# Ground-state degeneracy and Ivanov braiding of Majorana zero modes

## Premises and conventions

1. A superconducting surface is described by a Hamiltonian quadratic in the electron fields $\psi_s(\mathbf r)$, with spin index $s$. It carries $N\ge2$ pairs of identical vortices, all in order on a horizontal line. Each vortex binds one zero mode, and every other quasiparticle costs a positive energy.
2. The vortices stay so far apart that couplings and overlaps between zero modes are set to zero. The phase that the other vortices add to the order parameter is constant over each core.
3. The zero-mode operators are
$$\gamma_a=\int d^2r\sum_s\left[f_{a,s}(\mathbf r)\,\psi_s(\mathbf r)+f^*_{a,s}(\mathbf r)\,\psi_s^\dagger(\mathbf r)\right],\qquad \int d^2r\sum_s|f_{a,s}|^2=1 .$$
4. Neighbouring vortices $a$ and $a+1$ are exchanged counterclockwise by half a turn about their midpoint. The motion is adiabatic and creates no quasiparticles.

The index $a$ labels a position on the line. Products of operators act from right to left. If $U$ evolves the states, an operator $O$ is carried to $UOU^\dagger$.

## Results

**Algebra and degeneracy.** The zero modes satisfy
$$\gamma_a^\dagger=\gamma_a,\qquad \{\gamma_a,\gamma_b\}=2\delta_{ab}.$$
The ground space has dimension $2^N$, and $2^{N-1}$ at fixed fermion parity.

**Exchange.** Up to a scalar phase, the exchange of $a$ and $a+1$ is
$$U_a=\exp\left(\frac{\pi}{4}\gamma_{a+1}\gamma_a\right)=\frac{1+\gamma_{a+1}\gamma_a}{\sqrt2},$$
with $\gamma_a\mapsto\gamma_{a+1}$, $\gamma_{a+1}\mapsto-\gamma_a$, and every other $\gamma_b$ unchanged.

**Braid relations.**
$$U_aU_{a+1}U_a=U_{a+1}U_aU_{a+1},\qquad U_aU_b=U_bU_a\quad(|a-b|\ge2),$$
$$[U_a,U_{a+1}]=\gamma_a\gamma_{a+2}\ne0,\qquad U_a^4=-1 .$$

**Gates.** At fixed parity every braid is a Clifford gate on $N-1$ qubits, up to a phase. For $N=3$ the braids give all two-qubit Clifford gates.

## Proof of the degeneracy

The canonical relations $\{\psi_s(\mathbf r),\psi^\dagger_{s'}(\mathbf r')\}=\delta_{ss'}\delta(\mathbf r-\mathbf r')$ give
$$\{\gamma_a,\gamma_b\}=\int d^2r\sum_s\left(f_{a,s}f^*_{b,s}+f^*_{a,s}f_{b,s}\right).$$
This is two for $a=b$ by normalisation and zero for $a\ne b$ because the modes do not overlap.

Combine the modes in pairs:
$$c_k=\tfrac12(\gamma_{2k-1}+i\gamma_{2k}),\qquad n_k=c_k^\dagger c_k=\tfrac12(1+i\gamma_{2k-1}\gamma_{2k}),\qquad k=1,\dots,N.$$
The algebra of the $\gamma_a$ gives $\{c_k,c_l^\dagger\}=\delta_{kl}$ and $\{c_k,c_l\}=0$. The $c_k$ are therefore $N$ independent fermion modes of zero energy. Their occupations $n_k=0,1$ label $2^N$ states of equal energy, and any further excitation costs energy.

The parity of the zero modes is
$$P=\prod_{k=1}^N(1-2n_k)=\prod_{k=1}^N(-i\gamma_{2k-1}\gamma_{2k}).$$
The numbers of even and odd states add up to $2^N$, and their difference is $\sum_{\{n\}}\prod_k(-1)^{n_k}=(1-1)^N=0$. Each sector $P=p=\pm1$ thus has $2^{N-1}$ states.

**Lemma.** An operator $K$ on the ground space that commutes with every $\gamma_a$ is a scalar. Let $|0\rangle$ be the state with all $n_k=0$. Then $c_kK|0\rangle=Kc_k|0\rangle=0$ for all $k$, so $K|0\rangle=\lambda|0\rangle$. All other states follow from $|0\rangle$ by operators $c_k^\dagger$, which commute with $K$, so $K=\lambda$ on all of them.

The total fermion parity $(-1)^F$ anticommutes with each $\gamma_a$, and so does $P$. Their product commutes with every $\gamma_a$ and is a scalar by the lemma. Fixing the total parity therefore fixes $P$.

## Proof of the exchange rule

**Sign of a carried mode.** Let the other vortices add the phase $\theta_a$ to the order parameter at vortex $a$. The substitution $\psi_s=e^{i\theta_a/2}\psi_s'$ removes this phase from the pairing term, which is proportional to $e^{i\theta_a}\psi^\dagger\psi^\dagger$ plus its conjugate. In terms of $\psi'$ the mode has an amplitude $f_0$ independent of $\theta_a$. In terms of $\psi$ it is
$$f_a=e^{-i\theta_a/2}f_0 .$$
A change of $\theta_a$ by $2\pi$ turns $\gamma_a$ into $-\gamma_a$.

The signs of the reference operators are fixed by
$$\theta_a=\sum_{b\ne a}\arg(\mathbf R_a-\mathbf R_b),\qquad -\tfrac{3\pi}{2}<\arg<\tfrac{\pi}{2},$$
which places a cut vertically above each vortex. In the counterclockwise exchange the contributions of the partner change as follows.

- The vortex from $a$ passes below. Its angle runs continuously from $-\pi$ to $0$, which is the reference value at $a+1$. Hence $\gamma_a\mapsto\gamma_{a+1}$.
- The vortex from $a+1$ passes above. Its angle runs from $0$ to $\pi$, while the reference value at $a$ is $-\pi$. The excess of $2\pi$ gives $\gamma_{a+1}\mapsto-\gamma_a$.

The horizontal coordinates of the moving pair stay between those of positions $a$ and $a+1$. No cut of another vortex is crossed, and no other vortex meets a cut of the pair. The remaining modes keep their signs.

The sign change $\gamma_{a+1}\mapsto-\gamma_a$ comes from the cut that the vortex from $a+1$ crosses, as the plot of the partner's contribution to the phase during the half turn shows. For this vortex the carried and reference values coincide until the pair has turned by $\pi/2$; there the reference value drops by $2\pi$, and the carried value stays higher by this amount to the end. The contribution at the vortex from $a$ rises continuously from $-\pi$ to its reference value 0.

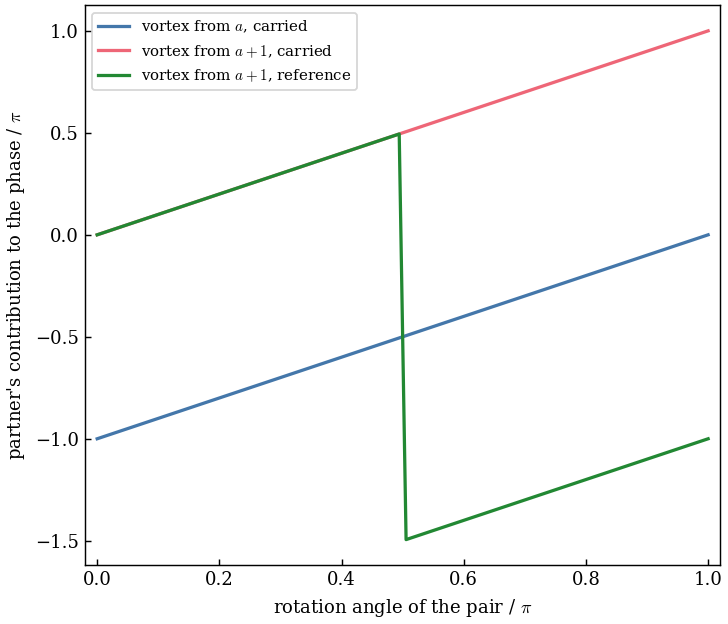

**No further factor.** Let $\gamma_a(t)$ be the continuously carried mode. Since $\gamma_a(t)^2=1$, differentiation gives $\{\gamma_a,\dot\gamma_a\}=0$. For $b\ne a$, $\{\gamma_b,\dot\gamma_a\}=0$ by the absence of overlap. So $\dot\gamma_a$ has no component along the zero modes, and adiabatic evolution carries $\gamma_a(0)$ to $\gamma_a(t)$ itself.

**The operator.** Write $A_a=\gamma_{a+1}\gamma_a$. Then
$$A_a^2=\gamma_{a+1}\gamma_a\gamma_{a+1}\gamma_a=-1,\qquad A_a^\dagger=-A_a .$$
The exponential series gives $e^{\varphi A_a}=\cos\varphi+A_a\sin\varphi$, and $\varphi=\pi/4$ yields the stated form of $U_a$, which is unitary. Both $\gamma_a$ and $\gamma_{a+1}$ anticommute with $A_a$, so for either of them
$$U_a\gamma U_a^\dagger=e^{\pi A_a/4}\gamma e^{-\pi A_a/4}=e^{\pi A_a/2}\gamma=A_a\gamma .$$
Explicitly, $A_a\gamma_a=\gamma_{a+1}$ and $A_a\gamma_{a+1}=\gamma_{a+1}\gamma_a\gamma_{a+1}=-\gamma_a$. Every other $\gamma_b$ commutes with $A_a$ and is unchanged.

If $W$ has the same action on all modes, $U_a^\dagger W$ commutes with every $\gamma_b$ and is a scalar by the lemma. The exchange is therefore $U_a$ up to a phase. That phase is set to 1 from here on.

## Proof of the braid relations

For $|a-b|\ge2$ the bilinears $A_a$ and $A_b$ share no mode and commute, hence so do $U_a$ and $U_b$. For neighbours put $A=A_a$ and $B=A_{a+1}$. They share one mode, so $AB=-BA$ and $ABA=-A^2B=B$. Then
$$(1+A)(1+B)(1+A)=1+A+B+A+AB+BA+A^2+ABA=2(A+B).$$
Division by $2\sqrt2$ gives
$$U_aU_{a+1}U_a=\frac{A_a+A_{a+1}}{\sqrt2}.$$
The right side is symmetric in $A$ and $B$, and exchanging them in the calculation gives the same value for $U_{a+1}U_aU_{a+1}$.

The commutator is
$$[U_a,U_{a+1}]=\tfrac12[A,B]=AB=\gamma_{a+1}\gamma_a\gamma_{a+2}\gamma_{a+1}=\gamma_a\gamma_{a+2}.$$
Its square is $-1$, so it vanishes in neither parity sector.

The two exchanges also fail to commute up to a phase. Suppose $U_{a+1}U_aU_{a+1}^{-1}=\mu U_a$ in a sector. Squaring, with $U_a^2=A$, gives $U_{a+1}AU_{a+1}^{-1}=\mu^2A$. The left side equals $e^{\pi B/2}A=BA$, so $B=\mu^2$ would be a scalar. This contradicts $AB=-BA$ with $A$ and $B$ invertible.

Finally, $U_a^4=e^{\pi A_a}=\cos\pi+A_a\sin\pi=-1$.

## Proof of the Clifford property

Let $X_k,Y_k,Z_k$ be Pauli matrices on the occupation of pair $k$, with $Z_k=1-2n_k$. The representation
$$\gamma_{2k-1}=Z_1\cdots Z_{k-1}X_k,\qquad \gamma_{2k}=Z_1\cdots Z_{k-1}Y_k$$
satisfies the algebra and gives $A_{2k-1}=-iZ_k$ and $A_{2k}=-iX_kX_{k+1}$. Therefore
$$U_{2k-1}=e^{-i\pi Z_k/4},\qquad U_{2k}=e^{-i\pi X_kX_{k+1}/4}.$$

At fixed $P=p$ the occupation $n_2$ follows from the others, which serve as $N-1$ qubits. On them $Z_2$ acts as $p\prod_{k\ne2}\bar Z_k$, and a parity-conserving product of flips acts as the same product with the factor $X_2$ omitted. Bars mark qubit operators. Each exchange thus becomes $e^{-i\pi Q/4}$, where $Q$ is a Pauli string with sign $\pm1$.

Let $R$ be any Pauli string. If $R$ commutes with $Q$, it is unchanged. If it anticommutes,
$$e^{-i\pi Q/4}\,R\,e^{i\pi Q/4}=e^{-i\pi Q/2}R=-iQR,$$
which is Hermitian and again a Pauli string up to sign. Every exchange, its inverse and every product of them map Pauli strings to signed Pauli strings. This is the definition of a Clifford gate.

The gate $T=e^{-i\pi\bar Z/8}$ gives $T\bar XT^\dagger=(\bar X+\bar Y)/\sqrt2$, which is no signed Pauli string. No braid produces it.

**Count for $N=3$.** Braids act on the six $\gamma_a$ as signed permutations. Each exchange has determinant $+1$, so every braid has. Neighbour exchanges generate all $6!$ permutations, and the squares $U_a^2$ generate all $2^5$ even sets of sign changes. This gives $2^5\,6!$ distinct actions.

Two braids give the same gate up to a phase when their actions differ by at most an overall sign, because the overall sign change is conjugation by $P$, a scalar in the sector. The converse also holds:

- If the ratio of two braids is scalar in the sector, it leaves every $\gamma_a\gamma_b$ unchanged there.
- Bilinears on different index pairs have a product of degree two or four. A bilinear with one index inside that product and one outside anticommutes with it, so the product is not scalar in the sector.
- The ratio therefore preserves every index pair. Its permutation is trivial and its signs are all equal.

The number of braid gates up to phase is $2^4\,6!=$ 11520.

A two-qubit Clifford gate is fixed up to phase by the images of $\bar X$ and $\bar Z$ of both qubits. The commutation rules allow at most $2(4^2-1)\cdot4^2\cdot2(4-1)\cdot4=$ 11520 choices. The numbers agree, so the braids exhaust the two-qubit Clifford gates.

## Numerical illustration: six vortices

Consider a model surface labelled by the composition FeTe0.55Se0.45, with six vortices that are assumed to satisfy the premises. The results below belong to this model. Here $N=3$, and the sector $P=+1$ has 4 states. The occupations $n_1$ and $n_3$ encode the qubits, and $n_2=n_1+n_3$ modulo two. The five exchanges are
$$U_1=e^{-i\pi\bar Z_1/4},\quad U_2=e^{-i\pi\bar X_1/4},\quad U_3=e^{-i\pi\bar Z_1\bar Z_3/4},\quad U_4=e^{-i\pi\bar X_3/4},\quad U_5=e^{-i\pi\bar Z_3/4}.$$

Start from $|n_1n_3\rangle=|00\rangle$ and apply $U_2$, $U_4$, $U_3$, $U_5$, $U_4$ in this order. The first two exchanges give
$$\tfrac12\left(|00\rangle-i|01\rangle-i|10\rangle-|11\rangle\right).$$
$U_3$ multiplies $|00\rangle$ and $|11\rangle$ by $e^{-i\pi/4}$ and the other two states by $e^{i\pi/4}$. With $|\pm\rangle=(|0\rangle\pm|1\rangle)/\sqrt2$, the result is
$$\frac{e^{-i\pi/4}}{\sqrt2}\left(|0\rangle|+\rangle+|1\rangle|-\rangle\right).$$
On the second qubit, $U_4U_5|+\rangle=e^{-i\pi/4}|0\rangle$ and $U_4U_5|-\rangle=-ie^{-i\pi/4}|1\rangle$. The final state is
$$|\Psi\rangle=-\frac{i|00\rangle+|11\rangle}{\sqrt2}.$$

Now interchange the second and third steps, so that the order is $U_2$, $U_3$, $U_4$, $U_5$, $U_4$. While $U_3$ acts, the second qubit is still in $|0\rangle$, so $U_3$ merely rotates the first. The final state is a product state.

For amplitudes $\psi_{n_1n_3}$ the entanglement is measured by $C=2|\psi_{00}\psi_{11}-\psi_{01}\psi_{10}|$. It vanishes for product states, and normalisation bounds it by 1.

| Quantity | $U_4$ before $U_3$ | $U_3$ before $U_4$ |
|---|---|---|
| Probability of $(n_1,n_2,n_3)=(0,0,0)$ | 0.500 | 0.250 |
| Probability of $(0,1,1)$ | 0 | 0.250 |
| Probability of $(1,1,0)$ | 0 | 0.250 |
| Probability of $(1,0,1)$ | 0.500 | 0.250 |
| Entanglement $C$ | 1.000 | 0 |

The same five exchanges produce a maximally entangled state in one order and a product state in the other.